# Appendix: Polarisation dependence of the standing wave in a resist film

A plane wave that crosses a resist film and is reflected by the substrate interferes with its own reflection, so that the electric energy density varies periodically with height. This appendix derives that variation from Maxwell's equations. For equal downward intensity in the resist and equal substrate reflectance, the oscillating term for p polarisation has $|\cos 2\theta|$ times the amplitude of that for s polarisation, where $\theta$ is the propagation angle in the resist. The p term vanishes at $\theta=45^\circ$, and beyond that angle its maxima and minima are interchanged relative to those of the tangential electric field.

## A.1 Premises and conventions

1. **Geometry.** The $z$ axis is normal to the wafer and points upward. The immersion liquid (medium 1) fills $z>d$, the resist (medium 2) fills $0<z<d$, and the substrate (medium 3) fills $z<0$. The interfaces are flat and laterally unbounded.

2. **Media.** Each medium is linear, homogeneous, isotropic and non-magnetic, with a relative permittivity $\varepsilon_j$ that does not change during exposure. The interfaces carry no current sheets. The liquid is transparent, with real index $n_1$. The substrate is passive, $\operatorname{Im}\varepsilon_3\ge 0$.

3. **Resist.** The resist is transparent, with real index $n$ and $\varepsilon_2=n^2$. Section A.8 lifts this premise.

4. **Illumination.** One monochromatic plane wave of vacuum wavelength $\lambda$ arrives from the liquid at an angle $\theta_1$ to the normal, in the $xz$ plane. Physical fields are the real parts of complex amplitudes multiplied by $e^{-i\omega t}$, and $k_0=\omega/c=2\pi/\lambda$. The transverse index $u=n_1\sin\theta_1$ satisfies $0\le u<n_1$ and $u<n$, so that the wave propagates in both liquid and resist. Section A.9 adds a second wave.

5. **Polarisation.** A wave is s polarised when its electric field lies along $y$, normal to the plane of incidence, and p polarised when its electric field lies in that plane.

6. **Energy.** With $n$ treated as independent of frequency, the time-averaged electric energy density in the resist is

$$
w_e=\tfrac14\,\varepsilon_0 n^2|\mathbf E|^2,\qquad |\mathbf E|^2=|E_x|^2+|E_y|^2+|E_z|^2, \tag{A1}
$$

where $\varepsilon_0$ is the vacuum permittivity. The prefactor is uniform in the film, so the profile of $w_e$ is that of $|\mathbf E|^2$.

## A.2 Fields in a homogeneous layer

Write $\mathbf h=Z_0\mathbf H$, with $Z_0$ the impedance of free space, so that $\mathbf h$ and $\mathbf E$ have the same unit. In a medium of permittivity $\varepsilon$, Maxwell's curl equations read

$$
\nabla\times\mathbf E=ik_0\mathbf h,\qquad \nabla\times\mathbf h=-ik_0\varepsilon\,\mathbf E. \tag{A2}
$$

The boundary conditions hold at every $x$ and $y$, so the fields in all three media share the lateral factor $e^{ik_xx}$ of the incident wave, with $k_x=k_0u$. Hence $\partial_x$ becomes $ik_0u$ and $\partial_y$ becomes zero. The six scalar equations in (A2) then separate into two independent sets.

The s set contains $E_y$, $h_x$ and $h_z$. The $x$ and $z$ components of the first curl equation give

$$
h_x=\frac{i}{k_0}\,\partial_zE_y,\qquad h_z=u\,E_y. \tag{A3}
$$

The p set contains $h_y$, $E_x$ and $E_z$. The $x$ and $z$ components of the second curl equation give

$$
E_x=-\frac{i}{k_0\varepsilon}\,\partial_zh_y,\qquad E_z=-\frac{u}{\varepsilon}\,h_y. \tag{A4}
$$

Insert (A3) into the remaining equation of the s set, $\partial_zh_x-\partial_xh_z=-ik_0\varepsilon E_y$, and (A4) into the remaining equation of the p set, $\partial_zE_x-\partial_xE_z=ik_0h_y$. Both substitutions lead to the same equation for $f=E_y$ or $f=h_y$:

$$
\partial_z^2f+k_0^2q_j^2f=0,\qquad q_j=\sqrt{\varepsilon_j-u^2}. \tag{A5}
$$

The root is chosen with $\operatorname{Re}q_j\ge0$ and $\operatorname{Im}q_j\ge0$. The solution $e^{-ik_0q_jz}$ then travels or decays downward, and the solution $e^{+ik_0q_jz}$ travels or decays upward.

## A.3 The two waves in the resist

In the resist, define the angle $\theta$ and the normal wavenumber $k_z$ by

$$
u=n\sin\theta,\qquad q\equiv q_2=n\cos\theta,\qquad k_z=k_0q. \tag{A6}
$$

The first relation is Snell's law. By premise 4, $\theta$ is real and lies in $0\le\theta<90^\circ$.

For s polarisation the general solution of (A5) is

$$
E_y=A_s\left(e^{-ik_zz}+\rho_se^{ik_zz}\right)e^{ik_xx}. \tag{A7}
$$

Here $A_s$ is the amplitude of the downward wave, and $\rho_s$ is the ratio of the upward to the downward amplitude at $z=0$.

For p polarisation, write the general solution as

$$
h_y=-nA_p\left(e^{-ik_zz}-\rho_pe^{ik_zz}\right)e^{ik_xx}. \tag{A8}
$$

Applying (A4) with $\varepsilon=n^2$, and using $q/n=\cos\theta$ and $u/n=\sin\theta$, gives

$$
\begin{aligned}
E_x&=A_p\cos\theta\left(e^{-ik_zz}+\rho_pe^{ik_zz}\right)e^{ik_xx},\\
E_z&=A_p\sin\theta\left(e^{-ik_zz}-\rho_pe^{ik_zz}\right)e^{ik_xx}.
\end{aligned} \tag{A9}
$$

The constants in (A8) make $|A_p|$ the magnitude of the downward electric field. They also fix the sign convention: for both polarisations, $\rho$ is the ratio of the upward to the downward **tangential electric field** at the substrate. The corresponding ratio of magnetic fields for p polarisation is $-\rho_p$.

According to (A9), the electric fields of the downward and upward p waves point along the unit vectors

$$
\hat{\mathbf e}_\downarrow=(\cos\theta,\,0,\,\sin\theta),\qquad
\hat{\mathbf e}_\uparrow=(\cos\theta,\,0,\,-\sin\theta). \tag{A10}
$$

Each is perpendicular to its direction of travel, $(\sin\theta,0,-\cos\theta)$ and $(\sin\theta,0,\cos\theta)$ respectively. Both s waves have their electric field along $\hat{\mathbf y}$.

## A.4 Boundary conditions and reflectance

The two polarisations can be treated together through the tangential fields. Set $(U,V)=(E_y,h_x)$ for s and $(U,V)=(E_x,-h_y)$ for p. Both $U$ and $V$ are continuous at each interface, by premise 2. From (A3) and (A4), a downward wave in medium $j$ has $V=Y_jU$ and an upward wave has $V=-Y_jU$, with the admittances

$$
Y_j=q_j\quad\text{(s)},\qquad Y_j=\varepsilon_j/q_j\quad\text{(p)}. \tag{A11}
$$

With the lateral factor left out, the tangential fields in the resist are therefore

$$
U=U_2\left(e^{-ik_zz}+\rho e^{ik_zz}\right),\qquad
V=Y_2U_2\left(e^{-ik_zz}-\rho e^{ik_zz}\right), \tag{A12}
$$

where $U_2=A_s$ for s and $U_2=A_p\cos\theta$ for p.

**Lower interface.** No light arrives from below, so the substrate contains a single downward wave and $V/U=Y_3$ at $z=0$. Equation (A12) gives $Y_2(1-\rho)/(1+\rho)=Y_3$, whose solution is

$$
\rho=\frac{Y_2-Y_3}{Y_2+Y_3}. \tag{A13}
$$

If the substrate is a stack of planar films on a semi-infinite base, the single downward wave in the base and the continuity of $U$ and $V$ fix the field throughout the stack up to one common factor. The ratio $V/U$ at the top of the stack then replaces $Y_3$ in (A13). The resist fields keep the form (A12), so Sections A.5 and A.6 apply to such a stack as well.

**Upper interface.** Let $U_i$ and $U_r$ be the tangential amplitudes of the incident and reflected waves in the liquid at $z=d$, and put $\delta=k_zd$. Continuity requires

$$
\begin{aligned}
U_i+U_r&=U_2\left(e^{-i\delta}+\rho e^{i\delta}\right),\\
Y_1(U_i-U_r)&=Y_2U_2\left(e^{-i\delta}-\rho e^{i\delta}\right).
\end{aligned}
$$

Multiplying the first equation by $Y_1$ and adding the second eliminates $U_r$, with the result

$$
U_2=\frac{t\,e^{i\delta}}{1+r\rho\,e^{2i\delta}}\,U_i,\qquad
t=\frac{2Y_1}{Y_1+Y_2},\qquad r=\frac{Y_1-Y_2}{Y_1+Y_2}. \tag{A14}
$$

This solution includes all multiple reflections in the film. At fixed $u$, the liquid and the film thickness enter through the overall amplitude $U_2$ and leave $\rho$ unchanged. They scale the energy profile without altering its shape. Since the scale factor differs between s and p, the two profiles will be compared after division by their own downward intensities.

**Reflectance.** The normal component of the time-averaged Poynting vector is $S_z=-\operatorname{Re}(UV^*)/2Z_0$ for either polarisation. When (A12) is inserted, the two cross terms form a purely imaginary sum and drop out. Moreover $Y_2|U_2|^2=n\cos\theta\,|A|^2$ in both cases, with $A$ standing for $A_s$ or $A_p$. Thus

$$
S_z=-\frac{n\cos\theta}{2Z_0}\,|A|^2\left(1-|\rho|^2\right). \tag{A15}
$$

Equal values of $|A|$ therefore mean equal downward power flux, and $R=|\rho|^2$ is the power reflectance of the substrate seen from the resist. A passive substrate emits no net power, so $R\le1$. From here on,

$$
\rho_s=\sqrt{R_s}\,e^{i\varphi_s},\qquad \rho_p=\sqrt{R_p}\,e^{i\varphi_p}. \tag{A16}
$$

## A.5 Electric energy profiles

Define the normalised profile $I(z)=|\mathbf E|^2/|A|^2$. By (A1), it is the electric energy density divided by that of the downward wave alone. For any complex numbers $a$ and $b$,

$$
|a\pm b|^2=|a|^2+|b|^2\pm2\operatorname{Re}(a^*b).
$$

With $a=e^{-ik_zz}$ and $b=\rho e^{ik_zz}$, one has $|a|^2=1$, $|b|^2=R$ and $a^*b=\sqrt R\,e^{i(2k_zz+\varphi)}$, so that

$$
\left|e^{-ik_zz}\pm\rho e^{ik_zz}\right|^2=1+R\pm2\sqrt R\cos(2k_zz+\varphi). \tag{A17}
$$

**s polarisation.** The field (A7) has one component, which takes the upper sign:

$$
I_s(z)=1+R_s+2\sqrt{R_s}\,\cos(2k_zz+\varphi_s). \tag{A18}
$$

**p polarisation.** The field (A9) has two components. The tangential one takes the upper sign in (A17) and the normal one takes the lower sign:

$$
\begin{aligned}
\frac{|E_x|^2}{|A_p|^2}&=\cos^2\theta\left[1+R_p+2\sqrt{R_p}\cos(2k_zz+\varphi_p)\right],\\
\frac{|E_z|^2}{|A_p|^2}&=\sin^2\theta\left[1+R_p-2\sqrt{R_p}\cos(2k_zz+\varphi_p)\right].
\end{aligned} \tag{A19}
$$

Each component forms a standing wave, and the maxima of one lie at the minima of the other. In their sum, the constant terms combine with the weight $\cos^2\theta+\sin^2\theta=1$ and the oscillating terms with the weight $\cos^2\theta-\sin^2\theta=\cos2\theta$. Therefore

$$
I_p(z)=1+R_p+2\sqrt{R_p}\,\cos2\theta\,\cos(2k_zz+\varphi_p). \tag{A20}
$$

The extra factor is the scalar product of the two field directions in (A10), $\hat{\mathbf e}_\downarrow\cdot\hat{\mathbf e}_\uparrow=\cos2\theta$. The corresponding product for s polarisation is $\hat{\mathbf y}\cdot\hat{\mathbf y}=1$. The profiles (A18) and (A20) have the same period,

$$
\Lambda=\frac{\pi}{k_z}=\frac{\lambda}{2n\cos\theta}. \tag{A21}
$$

## A.6 Ratio, null and reversal

Let $C_s$ and $C_p$ be the coefficients of $\cos(2k_zz+\varphi_s)$ in (A18) and of $\cos(2k_zz+\varphi_p)$ in (A20). For $R_s>0$ their ratio is

$$
\frac{C_p}{C_s}=\sqrt{\frac{R_p}{R_s}}\,\cos2\theta,\qquad \cos2\theta=1-\frac{2u^2}{n^2}. \tag{A22}
$$

Define the modulation as $M=(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$, with the extremes taken over one period; both are reached inside the film if $d>\Lambda$. The modulation does not depend on the normalisation of $I$, and (A18) and (A20) give

$$
M_s=\frac{2\sqrt{R_s}}{1+R_s},\qquad M_p=\frac{2\sqrt{R_p}}{1+R_p}\,|\cos2\theta|. \tag{A23}
$$

For equal, non-zero reflectances the substrate factors cancel, whatever the phases of reflection:

$$
\boxed{\;\frac{|C_p|}{C_s}=\frac{M_p}{M_s}=|\cos2\theta|\qquad(R_p=R_s>0).\;} \tag{A24}
$$

**The null.** The factor $\cos2\theta$ vanishes at

$$
\theta=45^\circ,\qquad u=u_{45}=n/\sqrt2. \tag{A25}
$$

There the two field directions in (A10) are perpendicular, and $I_p=1+R_p$ at every height. This holds for any $\rho_p$ and does not need equal reflectances. The reflected wave is still present: it contributes $R_p$ to the mean energy, and by (A8) and (A17) the magnetic field retains the oscillating profile $|h_y|^2=n^2|A_p|^2[1+R_p-2\sqrt{R_p}\cos(2k_zz+\varphi_p)]$.

A wave of mixed polarisation has $|\mathbf E|^2=|A_s|^2I_s+|A_p|^2I_p$, because its s and p parts occupy different Cartesian components. At $45^\circ$ the oscillation of its electric energy is thus that of its s part.

**A bound near the null.** The inequality $(1-\sqrt R)^2\ge0$ implies $2\sqrt R/(1+R)\le1$, and hence $M_p\le|\cos2\theta|$ for every substrate. By (A22), a prescribed limit $M_p\le m$, with $0<m<1$, is therefore met throughout the interval

$$
n\sqrt{\frac{1-m}{2}}\le u\le n\sqrt{\frac{1+m}{2}}. \tag{A26}
$$

**The reversal.** Let $R_p>0$. For $\theta<45^\circ$, $C_p$ is positive and the maxima of $I_p$ lie where $2k_zz+\varphi_p$ is a multiple of $2\pi$. By (A19) these are the maxima of $|E_x|^2$. For $\theta>45^\circ$, $C_p$ is negative, so the same heights are minima of $I_p$, and its maxima coincide with those of $|E_z|^2$. The maxima of $I_s$ lie where $2k_zz+\varphi_s$ is a multiple of $2\pi$. The p maxima are therefore displaced upward from the s maxima, modulo $\Lambda$, by

$$
\Delta z=\Lambda\,\frac{\varphi_s-\varphi_p}{2\pi}+
\begin{cases}0,&\theta<45^\circ,\\ \Lambda/2,&\theta>45^\circ.\end{cases} \tag{A27}
$$

The reversal is the half-period step in (A27). It makes the p pattern the inverse of the s pattern when the two reflection phases are equal; otherwise the phase difference adds a further displacement.

## A.7 Reflectances of a homogeneous substrate

For a homogeneous substrate, the condition $R_p=R_s$ in (A24) can be examined in closed form. Equations (A11) and (A13) give

$$
\rho_s=\frac{q-q_3}{q+q_3},\qquad
\rho_p=\frac{n^2q_3-\varepsilon_3q}{n^2q_3+\varepsilon_3q}. \tag{A28}
$$

Substituting $n^2=q^2+u^2$ and $\varepsilon_3=q_3^2+u^2$ turns the numerator of $\rho_p$ into $(q-q_3)(qq_3-u^2)$ and its denominator into $(q+q_3)(qq_3+u^2)$. Hence

$$
\rho_p=\rho_s\,\frac{qq_3-u^2}{qq_3+u^2}. \tag{A29}
$$

Now $|qq_3\pm u^2|^2=q^2|q_3|^2+u^4\pm2qu^2\operatorname{Re}q_3$, and $\operatorname{Re}q_3\ge0$. It follows that $R_p\le R_s$. For a reflecting interface, equality holds if $u=0$, which is normal incidence, or if $\operatorname{Re}q_3=0$, for which (A28) gives total reflection. In the other cases the general expressions (A22) and (A23) apply in place of (A24). At $45^\circ$, where $q=u$, equation (A29) reduces to $\rho_p=-\rho_s^2$, so that $R_p=R_s^2$.

A perfect conductor is the limit $|q_3|\to\infty$, in which $\rho_s=\rho_p=-1$. Magnitudes and phases are then both equal, and

$$
I_s=2-2\cos2k_zz,\qquad I_p=2-2\cos2\theta\,\cos2k_zz. \tag{A30}
$$

The surface of the conductor is a node of the s pattern at every angle. For p polarisation it has $I_p(0)=4\sin^2\theta$, which is a minimum of the profile below $45^\circ$ and a maximum above.

For a transparent substrate of index $n_3\ne n$, the factor $qq_3-u^2$ in (A29) changes sign where $(n^2-u^2)(n_3^2-u^2)=u^4$. Solving gives $u^2=n^2n_3^2/(n^2+n_3^2)$, or $\tan\theta=n_3/n$, which is Brewster's angle. The p standing wave vanishes there because the reflected wave vanishes. This zero moves with the substrate index and is distinct from the null (A25).

## A.8 Absorbing resist

Replace premise 3 by a complex index $N=n+i\kappa$ with $0\le\kappa<n$, so that $\varepsilon_2=N^2$ and $q=q'+iq''$. By Poynting's theorem the power absorbed per unit volume is $\tfrac12\omega\varepsilon_0\operatorname{Im}\varepsilon_2\,|\mathbf E|^2$. The profile of $|\mathbf E|^2$ is thus also the profile of the absorbed dose. In this section $R$ denotes $|\rho|^2$, with $\rho$ from (A13).

The solutions (A7) to (A9) remain valid with $n$, $\cos\theta$ and $\sin\theta$ replaced by $N$, $q/N$ and $u/N$. With $a=e^{-ik_0qz}$ and $b=\rho_pe^{ik_0qz}$, the p field obeys

$$
|\mathbf E|^2=\frac{|A_p|^2}{|N|^2}\left(|q|^2|a+b|^2+u^2|a-b|^2\right).
$$

The required products are $|a|^2=e^{2k_0q''z}$, $|b|^2=R_pe^{-2k_0q''z}$ and $a^*b=\rho_pe^{2ik_0q'z}$. Expand the squares and divide by the value of $|\mathbf E|^2$ for the downward wave at $z=0$, which is $|A_p|^2(|q|^2+u^2)/|N|^2$. The result is

$$
I_p=e^{2k_0q''z}+R_pe^{-2k_0q''z}+2g\sqrt{R_p}\cos(2k_0q'z+\varphi_p),
\qquad g=\frac{|q|^2-u^2}{|q|^2+u^2}. \tag{A31}
$$

The s profile has the same form, with $R_s$, $\varphi_s$ and $1$ in place of $R_p$, $\varphi_p$ and $g$. The factor $g$ therefore takes over the role of $\cos2\theta$, to which it reduces for $\kappa=0$.

Since $|q|^2=|\varepsilon_2-u^2|$, the factor vanishes when $|\varepsilon_2-u^2|=u^2$. Squaring gives $|\varepsilon_2|^2=2u^2\operatorname{Re}\varepsilon_2$, so the null lies at

$$
u_0=\frac{n^2+\kappa^2}{\sqrt{2(n^2-\kappa^2)}}
=\frac{n}{\sqrt2}\left[1+\frac{3\kappa^2}{2n^2}+O\!\left(\frac{\kappa^4}{n^4}\right)\right]. \tag{A32}
$$

The null thus persists as long as $u_0$ lies in the range of premise 4, $u_0<n_1$ and $u_0<n$. For $\kappa\ll n$ its shift from (A25) is of second order in $\kappa/n$.

## A.9 Two coherent beams

Return to the transparent resist and add a second wave of the same polarisation, coherent with the first, with $u$ replaced by $-u$. Let the two tangential electric fields have equal amplitudes and be in phase at $x=0$. The admittances depend on $u$ through $u^2$, so both waves have the same $\rho$.

For s polarisation, the lateral factor in (A7) becomes $2\cos k_xx$. The profile, normalised to the sum $2|A_s|^2$ of the downward intensities, is $(1+\cos2k_xx)\,I_s(z)$.

For p polarisation, $\sin\theta$ changes sign in the second wave. The lateral factor in (A9) becomes $2\cos k_xx$ for $E_x$ and $2i\sin k_xx$ for $E_z$. With $X=k_xx$, the identities

$$
\begin{aligned}
\cos^2\theta\cos^2X+\sin^2\theta\sin^2X&=\tfrac12(1+\cos2\theta\cos2X),\\
\cos^2\theta\cos^2X-\sin^2\theta\sin^2X&=\tfrac12(\cos2\theta+\cos2X)
\end{aligned}
$$

and equation (A17) give

$$
\frac{|\mathbf E|^2}{2|A_p|^2}=(1+R_p)(1+\cos2\theta\cos2X)
+2\sqrt{R_p}\,(\cos2\theta+\cos2X)\cos(2k_zz+\varphi_p). \tag{A33}
$$

Averaging over $x$ removes $\cos2X$ and recovers (A20). The ratio (A24) therefore holds for the lateral average of the two-beam image. At $45^\circ$ the local profile (A33) still contains the term $2\sqrt{R_p}\cos2X\cos(2k_zz+\varphi_p)$, a standing wave whose sign alternates along $x$. For mutually incoherent beams the cross terms between beams average to zero in time, and the null holds at every point if each beam is p polarised and travels at $45^\circ$.

## A.10 Numerical illustration: ArF immersion

Take an ArF wavelength of 193 nm and a numerical aperture NA = 1.35. A single beam at the relative pupil radius $\sigma$ has $u=\sigma\,\mathrm{NA}$, with $0\le\sigma\le1$. The model stack has the following assumed parameters: a liquid of index 1.44, a transparent resist of index 1.7 and thickness 120 nm, and a homogeneous absorbing substrate whose complex index has real part 0.9 and imaginary part 2.8. All results below belong to this model.

By (A25), the null lies at a transverse index of 1.202, that is, at a pupil radius of 0.890, inside the aperture. The table gives the angle from (A6), the reflectances from (A28) and the modulations from (A23) for four beams, the second of which is at the null and the last at the edge of the pupil.

| $\sigma$ | $\theta$ (degrees) | $\cos2\theta$ | $R_s$ | $R_p$ | $M_s$ | $M_p$ |
|---|---|---|---|---|---|---|
| 0.800 | 39.4 | 0.193 | 0.673 | 0.504 | 0.981 | 0.182 |
| 0.890 | 45 | 0 | 0.699 | 0.489 | 0.984 | 0 |
| 0.900 | 45.6 | -0.022 | 0.702 | 0.488 | 0.985 | 0.020 |
| 1 | 52.6 | -0.261 | 0.739 | 0.476 | 0.989 | 0.244 |

At the null the substrate returns a fraction 0.489 of the p-polarised power, yet the p electric energy is uniform in depth, while the s modulation is 0.984. By (A26), the p modulation does not exceed 0.1 for pupil radii from 0.845 to 0.934, whatever the substrate. Giving the resist an assumed extinction coefficient of 0.03 moves the null, by (A32), from a transverse index of 1.2021 to 1.2026.

The beam at the edge of the pupil lies beyond the null. For equal reflectances, (A24) would give it a modulation ratio $M_p/M_s$ of 0.261. The model substrate has $R_p<R_s$, and (A23) gives the smaller ratio 0.247.

How does the depth of the standing wave change across the pupil? The figure shows the modulations (A23) against $\sigma$ for the transparent resist on the model substrate at NA = 1.35, together with the bound $|\cos2\theta|$. While $M_s$ stays close to 1 throughout, $M_p$ falls from the same value at normal incidence, runs just below the bound, vanishes at $\sigma$ = 0.890 and rises again, with its maxima and minima interchanged, to 0.244 at the edge of the pupil.

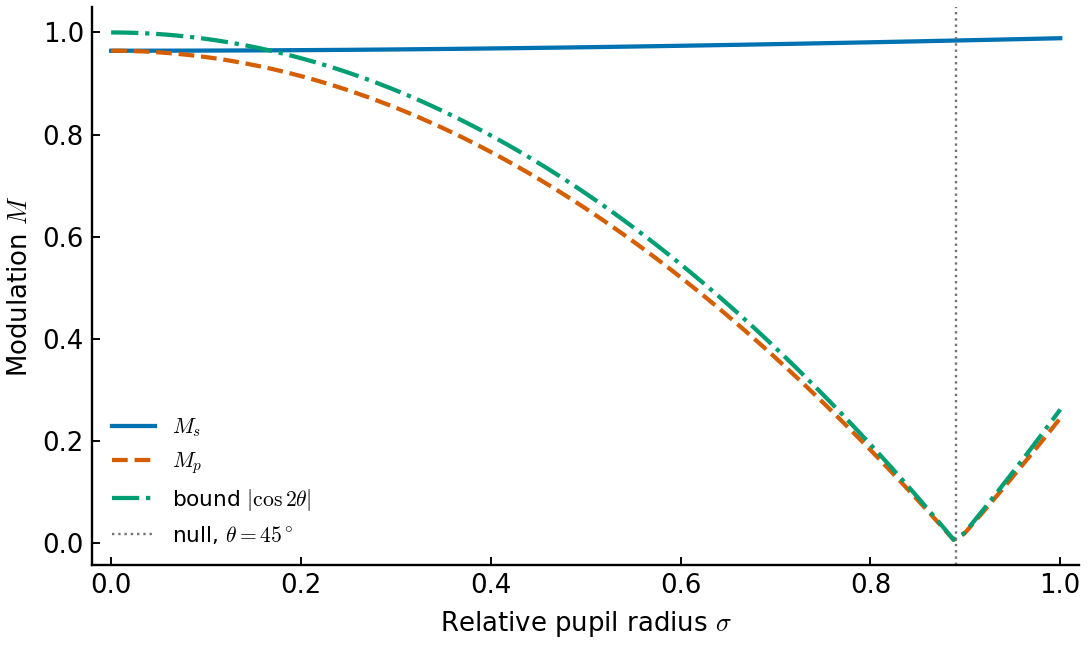

The period (A21) of this beam is 93.4 nm, less than the film thickness, and its reflection phases $\varphi_s$ and $\varphi_p$ are -145.0 and -88.1 degrees. The lowest s maximum lies 37.6 nm above the substrate. For p polarisation the lowest maximum of $|E_x|^2$ lies at 22.8 nm, and because $\cos2\theta$ is negative this height is a minimum of the total electric energy. The lowest p maximum lies half a period higher, at 69.5 nm, which is 31.9 nm above the s maximum, as (A27) requires.